Dear Clara,

Your question was which time belongs in the noise that electrons make by hopping between a fast and a slow valley. It is the inverse of the sum of the two transfer rates. The tempting alternative, the sum of the two dwell times, overstates the low-frequency diffusion noise by a factor of at least 4, and by 5.33 in the model channel below. It also reverses part of the trend with bias.

## Model and conventions

The model stands for an InGaAs channel near its intervalley transfer field. Valley 1 (Γ) has drift velocity $v_1$ along the field, and valley 2 (L, all equivalent minima taken together) has $v_2$. I write $\Delta = v_1 - v_2$.

An electron leaves valley 1 at the constant rate $1/T_1$ and valley 2 at the constant rate $1/T_2$. The dwell times are therefore exponentially distributed with means $T_1$ and $T_2$. In the steady state the two flows balance, $p_1/T_1 = p_2/T_2$, and with $p_1 + p_2 = 1$ this gives

$$p_1 = \frac{T_1}{T_1+T_2}, \qquad p_2 = \frac{T_2}{T_1+T_2}.$$

The velocity along the field is the drift velocity of the occupied valley plus a remainder $u(t)$, whose mean is zero for any given valley history. The covariance between $u$ and the valley drift then vanishes, so the two noise contributions add. This letter treats the valley part, with covariance $C(t)$.

The frequency-dependent diffusion coefficient is defined by

$$D(f) = \int_0^\infty C(t)\cos(\omega t)\,dt, \qquad \omega = 2\pi f.$$

With this convention the one-sided spectral density of the velocity is $4D(f)$, and the variance of the displacement grows as $2D(0)t$ at long times.

The numbers use assumed parameters: $T_1$ = 3 ps, $T_2$ = 1 ps, $v_1$ = 3 × 10⁷ cm/s and $v_2$ = 5 × 10⁶ cm/s. The resulting slow-valley population is $p_2$ = 0.250. All numerical results belong to this model.

## A wrong attempt

**This section contains an error, and its result is false.**

The valley velocity takes the value $v_1$ with probability $p_1$ and $v_2$ with probability $p_2$. Its variance is

$$C(0) = p_1v_1^2 + p_2v_2^2 - (p_1v_1+p_2v_2)^2 = p_1p_2\Delta^2.$$

Next comes the memory time. An electron spends $T_1$ in the first valley on average, then $T_2$ in the second, and then the pattern starts again. A full cycle lasts $T_c = T_1 + T_2$ on average, so the memory of the initial valley should fade over one cycle:

$$C(t) = p_1p_2\Delta^2\, e^{-t/T_c} \qquad \text{(wrong)}.$$

The cosine integral then gives

$$D_{\text{wrong}}(f) = \frac{p_1p_2\Delta^2\,T_c}{1+\omega^2T_c^2} \qquad \text{(wrong)}.$$

For the model channel this yields 469 cm²/s at zero frequency.

## The symptom

Insert the populations into the wrong result at zero frequency:

$$D_{\text{wrong}}(0) = \Delta^2\,\frac{T_1T_2}{T_1+T_2}.$$

Now make transfer out of the fast valley rare by letting $T_1$ grow without bound while $T_2$ stays fixed. The expression tends to $\Delta^2T_2$. The electron is then in valley 1 with a probability that tends to one, and yet the exchange noise stays finite.

A direct count of excursions shows what the limit should be. When $T_1 \gg T_2$, trips into the slow valley start as independent events at a rate that approaches $1/T_1$. A trip of duration $\theta$ sets the electron back by $\Delta\,\theta$ relative to uninterrupted motion at $v_1$. For an exponential distribution of mean $T_2$, $\langle\theta^2\rangle = 2T_2^2$.

For independent events, the variance of the total setback grows at the event rate times the mean square setback, that is at $2\Delta^2T_2^2/T_1$. Half of this growth rate is the diffusion coefficient:

$$D(0) \to \frac{\Delta^2T_2^2}{T_1} \qquad (T_1 \gg T_2).$$

This vanishes as $T_1 \to \infty$. The wrong result exceeds it by the factor $T_1/T_2$, which grows without bound.

Using the mean of the dwell times, $T_c/2$, does not cure the symptom. It halves the false limit to $\Delta^2T_2/2$, which is still finite.

## The faulty line

The variance is right and so is the cosine integral. The fault is the exponential $e^{-t/T_c}$. The cycle time tells how often the electron completes a round trip, whereas the covariance needs the time in which a known starting valley ceases to matter.

Suppose the probability of being in valley 1 exceeds its steady value $p_1$ by $\delta$. The flow out of valley 1 is then larger than its steady value by $\delta/T_1$. Valley 2 is underpopulated by the same $\delta$, so the return flow is smaller than its steady value by $\delta/T_2$. Both changes reduce the excess. The rates therefore add, and the dwell times do not.

## The mended derivation

Let $P(t)$ be the probability of finding the electron in valley 1 at time $t$. The two flows give

$$\frac{dP}{dt} = -\frac{P}{T_1} + \frac{1-P}{T_2} = -\frac{P-p_1}{\tau}, \qquad \frac{1}{\tau} = \frac{1}{T_1}+\frac{1}{T_2}.$$

For an electron that starts in valley 1, $P(0)=1$ and the solution is

$$P(t) = p_1 + p_2\,e^{-t/\tau}.$$

Write the valley velocity as $v_2 + \Delta\,s(t)$, where $s = 1$ in valley 1 and $s = 0$ in valley 2. The product $s(0)s(t)$ equals one if the electron is in valley 1 at both times, which has probability $p_1P(t)$. Hence

$$C(t) = \Delta^2\left[p_1P(t)-p_1^2\right] = p_1p_2\Delta^2\,e^{-t/\tau} \qquad (t \ge 0).$$

The cosine integral of the exponential is $\tau/(1+\omega^2\tau^2)$, so

$$\boxed{D_{\text{iv}}(f) = \frac{p_1p_2\,(v_1-v_2)^2\,\tau}{1+(2\pi f\tau)^2}}, \qquad \tau = \frac{T_1T_2}{T_1+T_2}.$$

At zero frequency this is

$$D_{\text{iv}}(0) = \Delta^2\,\frac{T_1^2T_2^2}{(T_1+T_2)^3}.$$

For $T_1 \gg T_2$ it tends to $\Delta^2T_2^2/T_1$, in agreement with the count of excursions.

The cycle time does have a place in the mended result. Since $p_1p_2 = \tau/T_c$, the initial slope of the covariance is $-p_1p_2\Delta^2/\tau = -\Delta^2/T_c$. The number of jumps per unit time sets how fast the covariance begins to fall, while $\tau$ sets how long it lasts.

## Size of the error

The relation $p_1p_2 = \tau/T_c$ also gives the ratio of the wrong result to the right one:

$$\frac{D_{\text{wrong}}(f)}{D_{\text{iv}}(f)} = \frac{1}{p_1p_2}\;\frac{1+\omega^2\tau^2}{1+\omega^2T_c^2}.$$

At zero frequency the ratio is $1/(p_1p_2)$. Because $p_1p_2 \le 1/4$, it is at least 4, with equality at equal populations. Taking the mean dwell time instead gives $1/(2p_1p_2)$, which is at least 2.

For the model channel, $\tau$ = 0.750 ps and $T_c$ = 4 ps. The right value is $D_{\text{iv}}(0)$ = 87.9 cm²/s, against the wrong 469 cm²/s. With the mean dwell time the overestimate is a factor of 2.67.

**Trend with bias.** To represent a rising field, I shorten $T_1$ and hold $T_2$, $v_1$ and $v_2$ at the values above. The other two values of $T_1$ in the table are also assumed.

| $T_1$ (ps) | $p_2$ | Right $D(0)$ (cm²/s) | Wrong $D(0)$ (cm²/s) | Wrong/right |
|---|---|---|---|---|
| 9 | 0.100 | 50.6 | 562 | 11.1 |
| 3 | 0.250 | 87.9 | 469 | 5.33 |
| 1 | 0.500 | 78.1 | 312 | 4 |

The wrong column falls steadily as transfer sets in. The right column rises and then falls. Differentiation at fixed $T_2$ and $\Delta$ gives

$$\frac{\partial D_{\text{iv}}(0)}{\partial T_1} = \Delta^2\,\frac{T_1T_2^2\,(2T_2-T_1)}{(T_1+T_2)^4},$$

so the maximum lies at $T_1 = 2T_2$, where $p_2 = 1/3$ and $D_{\text{iv}}(0) = \tfrac{4}{27}\Delta^2T_2$. The corresponding derivative of the wrong result, $\Delta^2T_2^2/(T_1+T_2)^2$, is positive for every $T_1$, so that result has no maximum at all.

**Trend with frequency.** The error changes direction as the frequency rises. The two spectra cross where $\omega^2\tau T_c = 1$. Since $\tau T_c = T_1T_2$, the crossing is at

$$f_\times = \frac{1}{2\pi\sqrt{T_1T_2}},$$

which is 91.9 GHz for the model channel. At 10 GHz the wrong result is 5.03 times the right one, and at 300 GHz it is 0.276 times the right one. In the high-frequency limit the ratio tends to $p_1p_2$, so there the slip understates the noise.

The crossing of the two spectra at $\omega^2\tau T_c = 1$ is drawn here for the model channel, with $T_1$ = 3 ps, $T_2$ = 1 ps, $v_1$ = 3 × 10⁷ cm/s and $v_2$ = 5 × 10⁶ cm/s held fixed. The wrong curve starts higher but falls off at lower frequencies, and beyond $f_\times$ it stays below the right one.

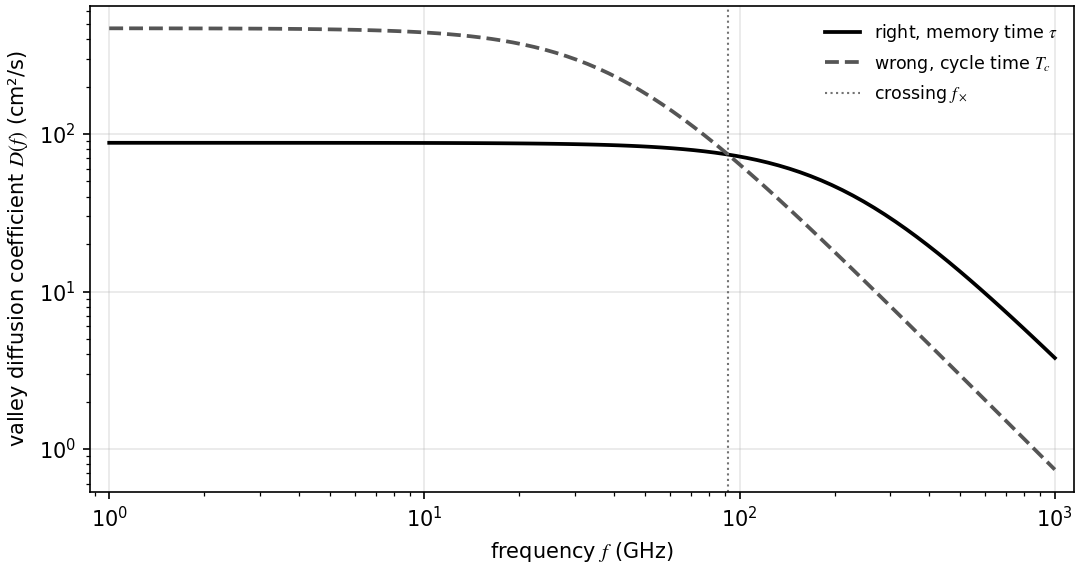

The half-power frequency moves as well. The right value, $1/(2\pi\tau)$, is 212 GHz, and the slip puts it at 39.8 GHz.

**Terminal noise.** Take a channel segment of length $L$ and width $W$ with sheet density $n_s$. Let the field be uniform and unaffected by the fluctuations, let the terminals be held at constant voltage, and let the electrons move independently. Let each electron that leaves at one end be replaced at the other by one in the same valley with the same velocity.

By the Ramo–Shockley theorem each electron contributes a current $qv/L$, with $q$ the elementary charge. The $n_sWL$ electrons together give the one-sided current-noise density

$$S_I(f) = 4q^2n_s\,\frac{W}{L}\,D_{\text{iv}}(f).$$

With an assumed $n_s$ = 2 × 10¹² cm⁻² and an assumed $W/L$ = 10, the exchange contribution at 10 GHz is 1.80 × 10⁻²² A²/Hz. The slip would give 9.05 × 10⁻²² A²/Hz.

**Reading a spectrum.** If you extract $\tau$ from a half-power frequency and know the populations, the dwell times follow from $p_2 = \tau/T_1$ and $p_1 = \tau/T_2$:

$$T_1 = \frac{\tau}{p_2}, \qquad T_2 = \frac{\tau}{p_1}.$$

Each dwell time is longer than $\tau$, because the valley memory is erased by both transfers at once.

Yours,
Henrik